SECONDARY ELECTRON INJECTION WITH FEEDBACK: PROBLEMS AND SOLUTIONS

Conventions for all problems

An n-channel memory cell is programmed with its drain positive and its substrate negative with respect to the source. There are three ionisation steps; the first starts a loop formed by the other two. Channel electrons make holes near the drain. These holes enter the biased drain-substrate junction and make secondary electrons there. The secondary electrons travel back towards the surface and make further holes, which enter the junction in their turn.

All currents are positive magnitudes: the number of carriers per unit time multiplied by the elementary charge q.

Id is the electron current that arrives from the channel at the high-field region of the drain, before any multiplication.
a is the mean number of holes that one channel electron sends into the junction.
b is the mean number of secondary electrons made in the junction by one entering hole.
c is the mean number of further holes that one secondary electron sends into the junction.
p is the probability that a secondary electron enters the storage layer.
H is the total hole current entering the junction, and S is the total secondary electron current.

Every ionisation event makes one electron and one hole. The partner hole of a secondary electron leaves through the substrate, and any secondary electron that it makes on its way is already counted in b. The partner electrons of the holes counted by a and c leave through the drain, and any holes that they make are already counted in a and c. The numbers a, b, c and p are positive and do not depend on the currents. The gate current Ig means the current of secondary electrons into the storage layer; injection of all other carriers is set to zero.

PROBLEM 1. The first two rounds

A constant current Id flows. Find the secondary current made by the holes of the channel electrons, and the secondary current made by the holes which those secondaries produce. State the factor between them and the general term.

Solution 1

The channel electrons send a hole current a Id into the junction. Each hole makes b secondary electrons on average, so the first contribution is

J₀ = a b Id.

These secondaries send a hole current c J₀ back into the junction. That hole current makes the second contribution

J₁ = b c J₀ = a b Id (bc).

The step from J₀ to J₁ used the yields c and b and no other property of J₀. It can therefore be repeated on J₁, and each repetition supplies one more factor bc:

Jₙ = a b Id (bc)ⁿ, n = 0, 1, 2, …

The product bc is the loop gain: the mean number of new secondary electrons that one secondary electron causes in the next round. The yield a stands outside the loop, because channel electrons start it and are not made by it.

PROBLEM 2. The sum over rounds

Let Sₖ be the sum of the first k contributions, J₀ to Jₖ₋₁. Find Sₖ for bc ≠ 1, its limit for bc < 1, and the fraction of the limit that is missing after k contributions.

Solution 2

Write out the sum and the same sum multiplied by bc:

Sₖ = a b Id [1 + bc + … + (bc)ᵏ⁻¹],
bc Sₖ = a b Id [bc + (bc)² + … + (bc)ᵏ].

In the difference all terms cancel except the first of the upper line and the last of the lower line:

(1 − bc) Sₖ = a b Id [1 − (bc)ᵏ].

Division by 1 − bc, which is not zero here, gives

Sₖ = a b Id [1 − (bc)ᵏ]/(1 − bc).

For bc < 1 the power (bc)ᵏ tends to zero as k grows, and the sum tends to

S = a b Id/(1 − bc).

The missing fraction follows from the ratio of the last two lines:

(S − Sₖ)/S = (bc)ᵏ.

With k = 1 this says that the first contribution is the fraction 1 − bc of the total, and that all feedback together supplies the fraction bc.

PROBLEM 3. Balance, build-up and the condition on the loop gain

(i) Obtain S from a steady balance of holes and secondary electrons, without a series.
(ii) The channel current is switched on and then held constant. Treat the build-up in rounds of equal duration, with no secondary current before the first round. Show what happens for bc < 1, bc = 1 and bc > 1.

Solution 3

(i) In the steady state, holes enter the junction from two sources, and secondary electrons come from these holes:

H = a Id + c S,
S = b H.

Insert the first equation into the second:

S = a b Id + bc S, so (1 − bc) S = a b Id.

For bc < 1 this yields

S = a b Id/(1 − bc),
H = S/b = a Id/(1 − bc).

The value of S agrees with the limit in Problem 2.

(ii) The holes of round k + 1 come from the constant channel current and from the secondaries of round k. If Sₖ now denotes the secondary current in round k, then

Sₖ₊₁ = b (a Id + c Sₖ), S₀ = 0.

The first steps are S₁ = a b Id and S₂ = a b Id (1 + bc). Each step multiplies the previous bracket by bc and adds 1, so Sₖ is the partial sum of Problem 2. The three cases follow.

For bc < 1, Sₖ rises towards a b Id/(1 − bc), and the distance to this value shrinks by the factor bc in each round.

For bc = 1, every term of the sum equals a b Id. Then Sₖ = k a b Id, which grows without bound.

For bc > 1, Sₖ = a b Id [(bc)ᵏ − 1]/(bc − 1), which also grows without bound.

The balance in (i) has no solution at bc = 1, since it would demand 0 = a b Id. For bc > 1 its algebraic solution is negative and cannot be a current magnitude. Within a model of constant yields, a steady secondary current therefore requires bc < 1.

PROBLEM 4. Which b stands where

Holes made by channel electrons and holes made by secondary electrons may start at different places. Give them the separate yields b₁ and b₂, with b₂c < 1. Find S, and find the relative change of S for a small relative change of each yield. Recover the case of one common b.

Solution 4

The two hole currents are H₁ = a Id and H₂ = c S. The secondary current is

S = b₁H₁ + b₂H₂ = a b₁ Id + b₂c S,

and hence

S = a b₁ Id/(1 − b₂c).

The yield in the numerator belongs to the holes that start the loop. The yield in the denominator belongs to the holes that keep it going.

Take the logarithm:

ln S = ln(a Id) + ln b₁ − ln(1 − b₂c).

Differentiation gives the relative sensitivities

∂ ln S/∂ ln b₁ = 1,
∂ ln S/∂ ln b₂ = b₂c/(1 − b₂c).

For b₁ = b₂ = b the current becomes a b Id/(1 − bc). When the common b changes, both yields change together, and the sensitivities add:

d ln S/d ln b = 1 + bc/(1 − bc) = 1/(1 − bc).

A small relative rise of b thus produces a relative rise of S that is larger by the factor 1/(1 − bc). The following problems use one common b.

PROBLEM 5. The substrate current

All holes leave through the substrate. Find the substrate current Isub and the ratio S/Isub. Check the result by counting the electrons that reach the drain.

Solution 5

Two groups of holes reach the substrate contact. The first is the current H that entered the junction. The second consists of the partner holes of the secondary electrons, one for each, with current S. With S = bH,

Isub = H + S = (1 + b) H = a (1 + b) Id/(1 − bc).

The ratio of the secondary current to the substrate current is

S/Isub = b/(1 + b).

The yields a and c and the feedback denominator have cancelled, because both currents are proportional to H.

For the check, count the electrons. The channel supplies Id. The partner electrons of the holes in H supply H, and the secondary electrons supply S. Of these, Ig goes to the storage layer and the rest to the drain, so the drain collects

ID = Id + H + S − Ig = Id + Isub − Ig.

Rearranged, this is ID + Ig = Id + Isub. The conventional current that enters through drain and storage layer equals the conventional current that leaves through source and substrate, as conservation of charge demands in the steady state.

PROBLEM 6. The gate current and a change of b

(i) Find Ig and the ratio Ig/Isub.
(ii) The junction yield is raised from b₀ to b, with bc < 1, while Id, a, c and p keep their values. Find the ratio and the difference of the two gate currents.

Solution 6

(i) A fraction p of the secondary electrons enters the storage layer:

Ig = p S = p a b Id/(1 − bc), for bc < 1.

Division by the substrate current of Problem 5 gives

Ig/Isub = p b/(1 + b).

The yield c is an average over all secondary electrons, including those that are injected. The injected fraction therefore needs no further subtraction from the loop.

(ii) Let Ig₀ be the gate current at b₀. The common factor p a Id cancels in the ratio:

Ig/Ig₀ = (b/b₀) × (1 − b₀c)/(1 − bc).

The first factor is the direct gain in secondaries per hole. The second is the gain through feedback. Since b > b₀, the second factor exceeds 1, and the gate current rises by more than the ratio b/b₀.

For the difference, bring both currents to a common denominator. The numerator is

b (1 − b₀c) − b₀ (1 − bc) = b − b₀,

because the two terms in b b₀ c cancel. Hence

Ig − Ig₀ = p a Id (b − b₀)/[(1 − bc)(1 − b₀c)].

PROBLEM 7. The cell with a boron halo

A boron halo at the drain raises b to 0.05. The current arriving from the channel is Id = 5 × 10⁻⁵ A. The other parameters are those of a model cell: a = 0.1, c = 0.4, p = 10⁻⁴ and, without the halo, b₀ = 0.02 are assumed. The halo is taken to act through b alone.

(i) Find the loop gain, the secondary current and the gate current with the halo.
(ii) Compare gate and substrate currents with and without the halo.
(iii) Programming requires 2000 stored electrons, an assumed number. Find the programming time for a gate current that stays constant during the pulse.
(iv) At what c would feedback raise the gate current of the halo cell by one tenth, and at what c would the steady state be lost?

Solution 7

(i) The loop gain with the halo is

bc = 0.05 × 0.4 = 0.0200.

It is below 1, so the steady result applies. The first round alone gives

a b Id = 2.500 × 10⁻⁷ A.

Division by 1 − bc gives the full secondary current

S = 2.551 × 10⁻⁷ A.

Feedback has raised the first-round current by bc/(1 − bc), which is 2.04 percent. Multiplication by p gives the gate current

Ig = 2.551 × 10⁻¹¹ A.

(ii) The same formulas with b₀ in place of b give the values without the halo.

Quantity: without halo; with halo
Loop gain: 0.00800; 0.0200
Secondary current S in A: 1.008 × 10⁻⁷; 2.551 × 10⁻⁷
Substrate current Isub in A: 5.141 × 10⁻⁶; 5.357 × 10⁻⁶
Gate current Ig in A: 1.008 × 10⁻¹¹; 2.551 × 10⁻¹¹
Ratio Ig/Isub: 1.96 × 10⁻⁶; 4.76 × 10⁻⁶

The gate current rises by the factor

Ig/Ig₀ = 2.500 × 1.012 = 2.531.

The direct factor b/b₀ is the larger of the two. The feedback factor adds 1.22 percent to it. The substrate current rises by the factor 1.042, which is less than the factor for the gate current. The reason is visible in the formulas: b multiplies the whole gate current, but it enters the substrate current through 1 + b and 1 − bc.

(iii) A constant gate current delivers N electrons of charge q in the time

t = N q/Ig.

With the halo this is 1.26 × 10⁻⁵ s, and without it 3.18 × 10⁻⁵ s. The ratio of the times is the inverse of the ratio of the gate currents, so the halo shortens programming in this model by the factor 2.531.

(iv) The feedback raises the first-round result by one tenth when

1/(1 − bc) = 11/10, so bc = 1/11 and c = 1/(11b).

For the halo cell this is c = 1.82. The steady state is lost when bc reaches 1, which means c = 1/b = 20. The assumed c lies below both values.

The gate current of the halo cell stays close to its first-round value at small c and climbs ever more steeply as c approaches 1/b, while the current without the halo rises far less over the same range. The figure shows Ig on a logarithmic scale against c for b = 0.05 with the halo and b₀ = 0.02 without it, at fixed Id = 5 × 10⁻⁵ A, a = 0.1 and p = 10⁻⁴. The vertical line marks the c at which feedback raises the gate current of the halo cell by one tenth.

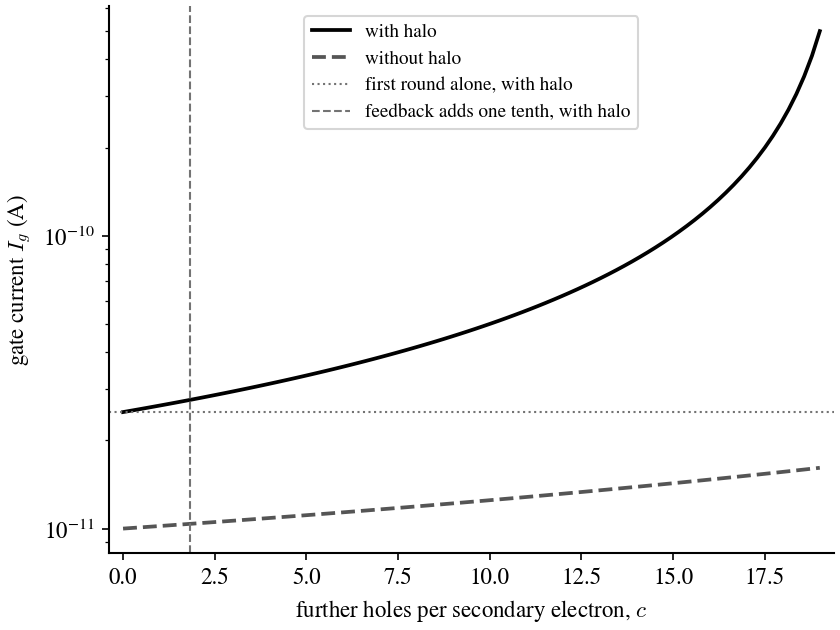

Final result: for bc < 1 the secondary current is S = a b Id/(1 − bc), and the gate current carried by secondary electrons is Ig = p a b Id/(1 − bc). For the model cell with the halo, Ig = 2.55 × 10⁻¹¹ A.